**Equal-area holding field of a broad current filament**

**Statement**

Let n(x,t) be the carrier density in a film carrying current at right angles to x. The field F is imposed and is the same in all parts of the film. The density obeys

∂n/∂t = D ∂²n/∂x² + f(n,F), with constant D > 0.

In a window of fields f has three zeros n₁ < n₂ < n₃. The off density n₁ and the on density n₃ are stable, and n₂ is unstable. Define

A(F) = ∫ f(n,F) dn, taken from n₁ to n₃.

A planar boundary between off and on regions can be stationary only if A(F) = 0. If ∂f/∂F > 0 between n₁ and n₃, at most one field Fh in the window meets this condition. The on region then expands for F > Fh and shrinks for F < Fh.

For the impact-ionisation model

f = G − n/τ + B(F)n² − Cn³, B(F) = B₀ exp(−Fi/F),

the holding field is

Fh = Fi / ln(β/3m), β = B₀√(τ/C),

m = √(2/3) cos[⅓ arccos(−(3√6/2)g)], g = G C^(1/2) τ^(3/2).

It exists for 0 < g < gc = 1/(3√3) and β > 3m.

Here G is thermal generation, n/τ is linear recombination and Cn³ is three-body recombination. The quadratic term describes carriers that ionise centres whose excited occupation is proportional to n. G, τ, C, B₀ and Fi are positive and, apart from G, independent of temperature.

**Dimensional analysis**

The units of density, time and length are n₀ = 1/√(Cτ), τ and ℓ = √(Dτ). With u = n/n₀ the local rate, in units of n₀/τ, is

φ(u) = g − u + bu² − u³, b = B(F)√(τ/C) = β exp(−Fi/F).

Thus Fh/Fi depends on g and β alone. D sets the thickness and speed of the boundary but leaves Fh unchanged. At fixed g and β, Fh is proportional to Fi for all Fi.

**Limits and crossovers**

Write w = √(3m² − 1). At Fh the scaled densities are m − w, m and m + w.

1. *Weak generation, g → 0.* Here m ≈ 1/√2 − g/2. With Λ₀ = ln(√2β/3),
Fh ≈ (Fi/Λ₀)[1 − g/(√2Λ₀)].
The off and on densities are n₀g and n₀(√2 − 2g) to first order.

2. *Generation near its limit, g = gc − ε.* Here m ≈ 1/√3 + ε and w² ≈ 2√3ε. With Λc = ln(β/√3) > 0,
Fh ≈ (Fi/Λc)(1 + √3ε/Λc).
The density contrast 2wn₀ vanishes as √ε. The two linear forms of m cross at g = 8/(3√3) − √2 = 0.125.

3. *G, τ and C.* Since g ∝ G C^(1/2) τ^(3/2), small values of each lead to case 1 while β > 3m holds. Near the respective upper limits Gc, τc and Cc set by g = gc, the distance ε is gc(1 − G/Gc), (3/2)gc(1 − τ/τc) or ½gc(1 − C/Cc). In case 1,
Fi/Fh ≈ ½ ln(2B₀²τ/9C) + G C^(1/2) τ^(3/2)/√2.

4. *Ionisation prefactor.* For β → ∞ at fixed g, Fh/Fi ≈ 1/ln β + ln(3m)/(ln β)². For β = 3m(1 + s) with s → 0, Fh/Fi ≈ 1/s + 1/2. The regimes Fh < Fi and Fh > Fi meet at β = 3me, where e is the base of natural logarithms.

5. *Temperature.* Let G = G∞ exp(−E/kBT). For T → 0 the generation correction in case 1 vanishes as exp(−E/kBT). If G∞τ/n₀ > gc, bistability ends at
Tc = E / [kB ln(G∞τ/(gc n₀))].
Just below Tc the contrast is 2n₀√[(2E/3kBTc)(1 − T/Tc)].

6. *Filament radius.* A stationary cylindrical filament of radius R, much larger than the wall length λ = √2ℓ/w, in an unbounded off region requires
F ≈ Fh[1 + κ(Fh/Fi)(ℓ/R)], κ = √2w²/[3m(6m² − 1)].
κ tends to 1/6 for g → 0 and to 2√2ε near gc. The formula holds for λ/R ≪ 1 and κ(Fh/Fi)(ℓ/R) ≪ 1.

7. *Film width.* Between side walls without carrier flux, a nonuniform stationary profile at Fh requires a width W > Wc = πℓ/w. Just above Wc the scaled amplitude a about m obeys a² ≈ (8w²/3)(W/Wc − 1). For a single boundary and W ≫ λ, a ≈ w[1 − 4 exp(−W/λ)].

**Numbers for a model film**

The system is a model of an amorphous GeTe film at 250 K. All its material parameters are assumed: τ = 1 ns, C = 10⁻²⁷ cm⁶/s, B₀ = 10⁻⁶ cm³/s, Fi = 2 × 10⁶ V/cm, G∞ = 10³¹ cm⁻³ s⁻¹, E = 0.3 eV and a mobility μ = 0.1 cm²/(V s). The Einstein relation D = μkBT/q for nondegenerate carriers is a further premise. The results belong to this model.

- Scales: n₀ = 1.00 × 10¹⁸ cm⁻³ and ℓ = 14.7 nm.
- Groups: g = 0.00896 and β = 1000.
- Holding field: Fh = 3.246 × 10⁵ V/cm. The weak-generation formula gives 3.246 × 10⁵ V/cm.
- Holding voltage across a thickness of 50 nm, with a uniform field and no contact drop: 1.62 V.
- Densities at Fh: off 9.13 × 10¹⁵ cm⁻³, on 1.40 × 10¹⁸ cm⁻³.
- Bistable window: from 3.216 × 10⁵ V/cm to 5.589 × 10⁵ V/cm.
- Limits set by g = gc, each with the other parameters fixed: τc = 7.73 ns, Cc = 4.61 × 10⁻²⁵ cm⁶/s and Tc = 321 K. The crossover of case 2 lies at 308 K.
- Wall length: λ = 29.9 nm. For R = 200 nm, curvature raises the required field by 0.196 percent.
- Minimum width: Wc = 66.5 nm. For W = 200 nm the relative amplitude deficit 1 − a/w is 0.00502, from the large-width formula.
- At a field 1 percent above Fh the planar boundary advances at 4.54 m/s. The linear formula proved below gives 5.50 m/s.

**Proof of the equal-area rule**

Take the on region at x → −∞ and the off region at x → +∞. A boundary moving at constant speed v has n = n(z), z = x − vt, so

Dn″ + vn′ + f(n,F) = 0.

Multiply by n′ and integrate over z. The diffusion term integrates to D(n′)²/2, which vanishes at both ends. Hence

v∫(n′)² dz = A(F).

The integral on the left is positive, so v has the sign of A, and v = 0 requires A = 0. The end points of A are zeros of f, so their motion with F contributes nothing:

dA/dF = ∫ ∂f/∂F dn > 0.

A therefore has at most one zero in the window and changes from negative to positive there. In the model, ∂f/∂F = B(F)Fi n²/F² is positive for n > 0.

**Proof of the model formula**

Zeros of φ satisfy b = u + 1/u − g/u². For u > 0,

db/du = (u³ − u + 2g)/u³.

The function (u − u³)/2 has the maximum gc at u = 1/√3. For 0 < g < gc there are thus two turning points, and b between their values gives three positive zeros. For small g the turning points are u ≈ 2g, with b ≈ 1/(4g), and u ≈ 1 − g, with b ≈ 2 − g. Converting b by F = Fi/ln(β/b) gives the ends of the window, provided that β exceeds both values of b.

For the cubic with zeros u₁, u₂, u₃,

∫φ du = (u₃ − u₁)³[(u₁ + u₃)/2 − u₂]/6.

Equal area requires u₂ = (u₁ + u₃)/2. The zeros sum to b, so u₂ = b/3 = m. Setting φ(m) = 0 gives

2m³ − m + g = 0,

and the other zeros are m ± w. They are real and distinct for m > 1/√3. On that side m − 2m³ decreases from gc, and reaches zero at m = 1/√2, so each g between 0 and gc fixes one m. The substitution m = √(2/3) cos θ gives cos 3θ = −(3√6/2)g and the stated root. Finally β exp(−Fi/Fh) = 3m gives Fh.

The boundary itself is explicit. With ξ = z/ℓ,

u = (u₁ + u₃)/2 − [(u₃ − u₁)/2] tanh[(u₃ − u₁)ξ/(2√2)],

v = (ℓ/τ)(b − 3u₂)/√2.

Substitution verifies both lines. At Fh, v = 0 and the profile is m − w tanh(wξ/√2), which proves existence and gives the wall length λ.

**Proof of the limits**

Differentiating 2m³ − m + g = 0 gives dm/dg = 1/(1 − 6m²). This is −1/2 at g = 0 and −1 at gc. Inserting the resulting m into w² = 3m² − 1 and ln(β/3m) gives cases 1 and 2. Case 3 follows from the powers in g, and case 4 from expanding the logarithm. For case 5, expansion about Tc gives ε ≈ gc(E/kBTc)(1 − T/Tc), and 2√3gc = 2/3 gives the contrast.

For speed near Fh, differentiate φ(u₂) = 0: du₂/db = −m²/w². Therefore d[(b − 3u₂)/√2]/db = (6m² − 1)/(√2w²). Since db/dF = 3mFi/Fh² at Fh,

v ≈ (ℓ/τ)(Fi/Fh)(F − Fh)/(κFh).

The field F is varied about Fh for the planar boundary in the model film, with the temperature held at 250 K and all material parameters at their assumed values. The speed from the full formula changes sign at Fh, so the on region shrinks below this field and expands above it. The linear formula is the tangent at Fh, and the full curve bends below it on both sides.

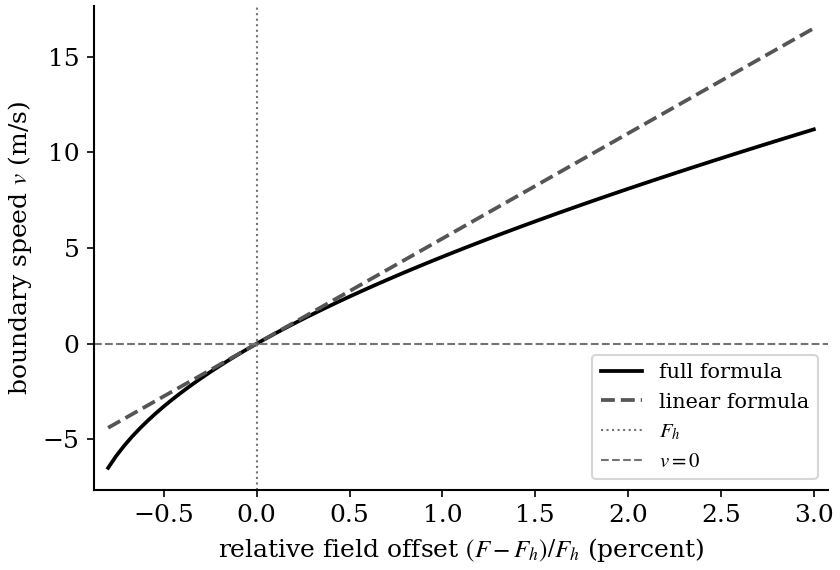

For a cylinder the stationary equation gains the term Dn′/r. Multiplication by n′ and integration over r give

D∫(n′)²/r dr = ∫ f dn, from the outer to the central density.

For R ≫ λ, 1/r is 1/R across the wall to leading order. The scaled integral of (u′)² is 2√2w³/3. The derivative of the scaled area with respect to b is ∫u² du = 2m²w + 2w³/3. Their ratio, multiplied by ℓ/R, is the required increase of b. For F − Fh ≪ Fh, division by db/dF gives case 6.

For finite width put y = u − m and ξ = x/ℓ. At Fh, y″ + w²y − y³ = 0, with y′ = 0 at both walls. A start at |y| > w moves away monotonically and cannot meet the second condition. For amplitude 0 < a < w, the first integral and y = a sin θ give the length of one half-period:

W/ℓ = ∫ dθ / √[w² − a²(1 + sin²θ)/2], from −π/2 to π/2.

This exceeds π/w, and a profile of several half-periods needs a larger width still. Expansion for small a gives W/Wc ≈ 1 + 3a²/(8w²). For a = w(1 − δ) with δ → 0, the integral is twice K(k²)/√(w² − a²/2), where K is the complete elliptic integral of the first kind, k² = a²/(2w² − a²) and 1 − k² ≈ 4δ. The expansion K ≈ ln[4/√(1 − k²)] gives W ≈ λ ln(4/δ), hence δ ≈ 4 exp(−W/λ).